\section*{Steady delamination driving force of a bonded die}

Two elastic layers are joined at a high temperature and cooled. Their unequal contraction stores elastic energy, and separation of the joint releases it. The problems below find the energy released per unit area of separated joint, $G$, and apply it to a flip chip with underfill on an organic laminate.

\subsection*{Conventions and premises}

The assembly is a long straight strip along $x$, with $z$ pointing upward. Layer 1 (the die) lies on top of layer 2 (the laminate). Layer $i$ has thickness $h_i$, Young's modulus $E_i$ and thermal expansion coefficient $\alpha_i$. All forces, moments and energies are taken per unit width of the strip.

\begin{itemize}
\item Both layers are linearly elastic and obey beam theory. The stress across the width is zero, so Young's modulus links axial stress to axial elastic strain.
\item The temperature is uniform, and $E_i$ and $\alpha_i$ do not depend on it. The strip is free of stress at $T_0$.
\item No external load acts, except for the guides introduced in Problem 6.
\item The attach layer between the two carries shear and normal traction but no axial force. Its thickness is set to zero until Problem 5.
\item Separated faces exert no traction on each other.
\end{itemize}

The mismatch strain is the free thermal strain of layer 1 minus that of layer 2. After cooling to $T$ it is
\begin{equation}
\Delta\varepsilon=(\alpha_2-\alpha_1)(T_0-T),
\label{eq:mismatch}
\end{equation}
which is positive when the laminate contracts more than the die. Curvature $\kappa$ is positive when axial strain grows upward, so a strip with $\kappa>0$ is a dome with the die on its convex side. Four abbreviations are used throughout:
\begin{equation}
a=\frac{1}{E_1h_1}+\frac{1}{E_2h_2},\qquad
d=\frac{h_1+h_2}{2},\qquad
D_i=\frac{E_ih_i^3}{12},\qquad
D=D_1+D_2 .
\label{eq:abbr}
\end{equation}
Here $a$ is the stretching compliance of the pair, $d$ the distance between the two midplanes, and $D$ the sum of the bending stiffnesses.

\subsection*{Problem 1: force and curvature far from the ends}

Far from its ends the bonded strip has the same state in every cross-section. Find the axial force in each layer and the curvature.

\textbf{Solution.} The resultant axial force on a cross-section is zero, because nothing pulls on the strip. Let layer 2 carry the tensile force $N$; layer 1 then carries $-N$. The state does not vary with $x$, so $N$ is constant and the attach layer transmits no shear traction. With no shear traction the attach layer has no shear strain, and the two facing surfaces have equal axial strain.

Write $e_1$ and $e_2$ for the free thermal strains, with $e_1-e_2=\Delta\varepsilon$. Each midplane strain is the free strain plus the elastic strain. The facing surface of layer 1 lies $h_1/2$ below its midplane, and that of layer 2 lies $h_2/2$ above its midplane. Equal strain at the joint therefore reads
\begin{equation}
e_1-\frac{N}{E_1h_1}-\frac{\kappa h_1}{2}
=e_2+\frac{N}{E_2h_2}+\frac{\kappa h_2}{2},
\end{equation}
or, in the abbreviations of \eqref{eq:abbr},
\begin{equation}
\Delta\varepsilon=aN+\kappa d .
\label{eq:compat}
\end{equation}

The resultant moment is zero as well. The layers contribute the bending moments $D_1\kappa$ and $D_2\kappa$, and the pair of opposite forces at distance $d$ contributes $-Nd$. Hence
\begin{equation}
D\kappa=Nd .
\label{eq:moment}
\end{equation}
Inserting $\kappa=Nd/D$ into \eqref{eq:compat} gives
\begin{equation}
N=\frac{\Delta\varepsilon}{S},\qquad
\kappa=\frac{d\,\Delta\varepsilon}{D\,S},\qquad
S=a+\frac{d^2}{D}
=\frac{1}{E_1h_1}+\frac{1}{E_2h_2}+\frac{(h_1+h_2)^2}{4(D_1+D_2)} .
\label{eq:S}
\end{equation}
For $\Delta\varepsilon>0$ both $N$ and $\kappa$ are positive: the laminate is in net tension, the die is in net compression, and the strip is domed toward the die. The quantity $S$ is the compliance of the pair against the mismatch, with one part from stretching and one from bending.

\subsection*{Problem 2: stored energy per unit area}

Find the elastic energy $W$ per unit area of bonded strip far from the ends, and its parts from stretching and bending. Check the result for a very thin layer 1.

\textbf{Solution.} In each layer the elastic strain is a uniform part plus a part odd about the midplane. The cross term integrates to zero over the thickness, so the two energies add:
\begin{equation}
W=\frac{aN^2}{2}+\frac{D\kappa^2}{2}
=\frac{N^2}{2}\left(a+\frac{d^2}{D}\right)
=\frac{SN^2}{2}.
\end{equation}
With $N=\Delta\varepsilon/S$ this becomes
\begin{equation}
W=\frac{(\Delta\varepsilon)^2}{2S}.
\label{eq:W}
\end{equation}
The fraction $a/S$ is stretching energy and the fraction $d^2/(DS)$ is bending energy; by \eqref{eq:S} they add to one.

The energy can also be written as $W=N\Delta\varepsilon/2$. Replacing $N$ by $D\kappa/d$ gives
\begin{equation}
W=\frac{D\,\kappa\,\Delta\varepsilon}{2d},
\end{equation}
so the curvature far from the ends fixes the stored energy once $D$, $d$ and $\Delta\varepsilon$ are known.

For the check, let $h_1\to0$ at fixed $h_2$. The term $1/(E_1h_1)$ grows without bound while the other terms of $S$ stay finite. Therefore
\begin{equation}
\lim_{h_1\to0}\frac{W}{h_1}=\frac{E_1(\Delta\varepsilon)^2}{2},
\end{equation}
which is the energy per volume of a film strained uniaxially by the whole mismatch.

\subsection*{Problem 3: energy released by steady separation}

A separation enters from one end and has reached length $\ell$. Its front is far from both ends of the strip. Show that an advance of the front releases $W$ per unit area, whatever the elastic law of the attach layer.

\textbf{Solution.} Divide the strip into four parts.

\begin{enumerate}
\item Behind the front, the separated layers carry no force and no moment. Each takes up its free thermal strain and is straight. The stored energy is zero.
\item Around the front lies a transition zone, in which the forces grow from zero to the values of Problem 1. It stores some energy $U_{\mathrm f}$, including that of the attach layer.
\item Ahead of it lies the bonded interior, with energy $W$ per unit area.
\item At the far end of the strip lies an end zone with energy $U_{\mathrm e}$.
\end{enumerate}

Let the front advance by $\mathrm d\ell$. The strip is uniform along $x$, so the transition zone moves with the front and keeps its shape and its energy $U_{\mathrm f}$. The far end zone is unchanged. The separated part gains the length $\mathrm d\ell$ and the bonded interior loses it. The total energy per width changes by
\begin{equation}
\mathrm dU=(0-W)\,\mathrm d\ell .
\end{equation}
No external load does work, so the energy released per unit area of new separation is
\begin{equation}
G=-\frac{\mathrm dU}{\mathrm d\ell}=W=\frac{(\Delta\varepsilon)^2}{2S}.
\label{eq:G}
\end{equation}
The length $\ell$ has dropped out. The compliance of the attach layer can change $U_{\mathrm f}$ and the length of the transition zone, but neither enters the difference. The argument needs a bonded interior between the two zones; Problem 4 finds how long the bonded part must be for that.

\subsection*{Problem 4: a compliant attach layer and a finite bonded length}

The bonded part extends over $-b\le x\le b$. The attach layer now yields in shear: a shear traction $\tau$ produces a relative displacement $g=c\tau$ of the facing surfaces. For a layer of thickness $t$ and shear modulus $\mu$, $c=t/\mu$. The attach layer does not change its thickness, so both layers share one curvature at each $x$. Find $G$ for any $b$.

\textbf{Solution.} Let $g$ be the axial displacement of the facing surface of layer 1 minus that of layer 2. Its derivative is the difference of the two surface strains. The moment balance \eqref{eq:moment} holds at every cross-section, so
\begin{equation}
\frac{\mathrm dg}{\mathrm dx}=\Delta\varepsilon-aN-\kappa d=\Delta\varepsilon-SN .
\end{equation}
Where $g>0$, the attach layer pulls layer 2 toward positive $x$ with the traction $\tau=g/c$. Equilibrium of a slice of layer 2 gives $\mathrm dN/\mathrm dx=-\tau$. Eliminating $g$ and $\tau$ leads to
\begin{equation}
c\,\frac{\mathrm d^2N}{\mathrm dx^2}=SN-\Delta\varepsilon ,\qquad N(\pm b)=0 .
\label{eq:ode}
\end{equation}
The end conditions state that each layer is free of axial force where the bond stops. The solution is
\begin{equation}
N(x)=\frac{\Delta\varepsilon}{S}\left(1-\frac{\cosh kx}{\cosh kb}\right),\qquad k=\sqrt{\frac{S}{c}} .
\label{eq:N}
\end{equation}

The energy per width is that of the layers plus that of the attach layer:
\begin{equation}
U(b)=\int_{-b}^{b}\left[\frac{SN^2}{2}+\frac{c}{2}\left(\frac{\mathrm dN}{\mathrm dx}\right)^2\right]\mathrm dx .
\end{equation}
Integrate the second term by parts. The boundary term vanishes because $N(\pm b)=0$, and \eqref{eq:ode} turns the rest into
\begin{equation}
U(b)=\frac{\Delta\varepsilon}{2}\int_{-b}^{b}N\,\mathrm dx
=\frac{(\Delta\varepsilon)^2}{S}\left(b-\frac{\tanh kb}{k}\right).
\end{equation}
The bonded length is $2b$, so separation by a length $\mathrm d\ell$ at one end lowers $b$ by $\mathrm d\ell/2$. The energy released per unit area is
\begin{equation}
G(b)=\frac12\frac{\mathrm dU}{\mathrm db}
=\frac{(\Delta\varepsilon)^2}{2S}\tanh^2 kb .
\label{eq:Gb}
\end{equation}

A second route gives the same value. The shear traction at the end of the bond has magnitude $(\Delta\varepsilon/S)\,k\tanh kb$. The attach layer there stores $c\tau^2/2$ per unit area, and $ck^2=S$ turns this into \eqref{eq:Gb}. A more compliant layer carries a smaller end traction, and the two changes cancel in the limit of large $kb$.

Since $\tanh^2kb<1$, the steady value \eqref{eq:G} is an upper bound for every bonded length, and $G(b)$ approaches it as $kb\to\infty$. The release rate lies within a fraction $\delta$ of the steady value when the bonded length satisfies
\begin{equation}
2b\ \ge\ \frac{2}{k}\,\operatorname{artanh}\sqrt{1-\delta}.
\label{eq:length}
\end{equation}
The compliance $c$ thus sets the length needed for steady separation, in proportion to $\sqrt c$, and leaves the steady value itself unchanged.

\subsection*{Problem 5: a bond line of finite thickness}

Let the attach layer have thickness $t$, still without axial force. How does the steady value change?

\textbf{Solution.} Far from the ends the attach layer has no shear strain, so a straight line normal to the joint stays straight and normal across it. The two facing surfaces are now a distance $t$ apart, and their axial strains differ by $\kappa t$. Equation \eqref{eq:compat} becomes
\begin{equation}
\Delta\varepsilon=aN+\kappa(d+t).
\end{equation}
The opposite forces act at the midplanes, whose distance is now $d+t$, so $D\kappa=N(d+t)$. The steps of Problems 1 to 3 then give
\begin{equation}
G_t=\frac{(\Delta\varepsilon)^2}{2S_t},\qquad S_t=a+\frac{(d+t)^2}{D}.
\label{eq:Gt}
\end{equation}
Since $S_t>S$, a thicker bond line lowers the steady value. The thickness enters through the lever arm, and the shear modulus of the attach layer does not enter. The thin-layer result \eqref{eq:G} is the limit $t\to0$.

\subsection*{Problem 6: the same strip held flat}

Frictionless rigid guides touch both outer faces and keep the layers straight, before and after separation. Separated faces may now press on each other but slide without friction. Take $t=0$ again. Find the steady energy release $G_{\mathrm{flat}}$.

\textbf{Solution.} The guides supply the moment that \eqref{eq:moment} lacks when $\kappa=0$. The surfaces they touch do not move along the normal, and there is no friction, so the guides do no work as the front advances. Setting $\kappa=0$ in \eqref{eq:compat} gives $N=\Delta\varepsilon/a$, and the stored energy is $aN^2/2$. The separated layers are straight and free of stress, as before. The argument of Problem 3 yields
\begin{equation}
G_{\mathrm{flat}}=\frac{(\Delta\varepsilon)^2}{2a},\qquad
\frac{G}{G_{\mathrm{flat}}}=\frac{a}{S}<1 .
\label{eq:flat}
\end{equation}
Warpage therefore lowers the driving force. For two layers of equal modulus $E$ and equal thickness $h$, $a=2/(Eh)$ and $d^2/D=6/(Eh)$. Then $S=8/(Eh)$, and the free strip releases one quarter of the energy of the flat one.

\subsection*{Problem 7: flip chip and underfill on an organic laminate}

A model flip-chip strip is free of stress at 420 K and is cooled to 300 K. The die is 20 mm long. Underfill and solder joints are merged into one uniform attach layer. The laminate may extend beyond the die; there it carries no force or moment and stores no energy, so the end conditions of Problem 4 still hold. The dimensions are given, and the material parameters are assumed:

\begin{center}
\begin{tabular}{lccc}
 & die & laminate & underfill \\ \hline
thickness (mm), given & 0.7 & 1.0 & 0.05 \\
Young's modulus (GPa), assumed & 130 & 20 & -- \\
shear modulus (GPa), assumed & -- & -- & 3 \\
expansion coefficient ($\mu$m/(m\,K)), assumed & 3 & 16 & -- \\
\end{tabular}
\end{center}

The separation resistance of the joint is an assumed constant $\Gamma=$ 10 J/m$^2$, and a separation grows when the energy release reaches $\Gamma$.

(a) Find the steady energy release and the curvature. (b) How much bonded length is needed for $G$ to lie within 1\,\% of the steady value? (c) What does the underfill thickness change? (d) Does a separation grow in the free strip, and in the strip held flat?

\textbf{Solution.} (a) Equation \eqref{eq:mismatch} gives a mismatch strain of 0.156\,\%. The compliances in \eqref{eq:S} are $a=$ 0.0610 and $d^2/D=$ 0.134, both in mm/kN, with the sum $S=$ 0.195 mm/kN. The force in each layer is 7.99 N per mm of width. The curvature is 1.26 m$^{-1}$, a radius of 0.792 m, with the die on the convex side. Equation \eqref{eq:G} gives
\begin{equation}
G=\frac{(\Delta\varepsilon)^2}{2S},
\end{equation}
which is 6.23 J/m$^2$. Stretching holds 31.2\,\% of this energy and bending holds the rest.

(b) The underfill has $c=t/\mu$, and the decay length is $1/k=$ 0.292 mm. By \eqref{eq:length}, the bonded length must be at least 1.75 mm. The die is longer than this. A separation can therefore run from an end until this length remains bonded, and $G$ stays within the stated fraction of its steady value throughout. An underfill with one quarter of the shear modulus doubles the required length and leaves the steady value unchanged.

Both curves of $G$ against the bonded length $2b$ level off at the same steady value, but the one for the more compliant underfill does so over a longer bond. They follow \eqref{eq:Gb} for the free strip at 300 K, with shear moduli of 3 and 0.75 GPa and the underfill thickness held at 0.05 mm in $c=t/\mu$.

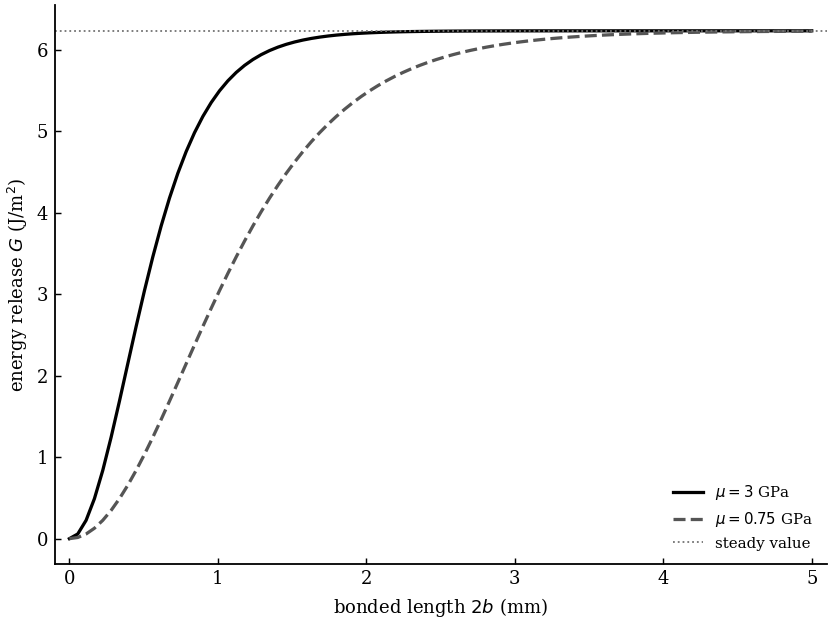

(c) With the underfill thickness in the lever arm, \eqref{eq:Gt} gives 5.75 J/m$^2$, which is 7.69\,\% below the thin-layer value.

(d) In the free strip the steady value is below $\Gamma$. By \eqref{eq:Gb} no bonded length gives a larger value, so in this model an end separation of any length stays at rest. Held flat, the strip has $G_{\mathrm{flat}}=$ 20.0 J/m$^2$ from \eqref{eq:flat}. This exceeds $\Gamma$, and the separation grows.

The temperatures at which steady growth begins follow from $G=\Gamma$. Solving \eqref{eq:G} for the temperature drop gives
\begin{equation}
T_0-T=\frac{\sqrt{2S\Gamma}}{\alpha_2-\alpha_1},
\end{equation}
and for the flat strip $a$ replaces $S$. The free strip reaches the criterion on cooling to 268 K, and the flat strip already at 335 K. In this model, flattening the assembly at 300 K turns a separation at rest into a growing one, with the temperature and the materials unchanged.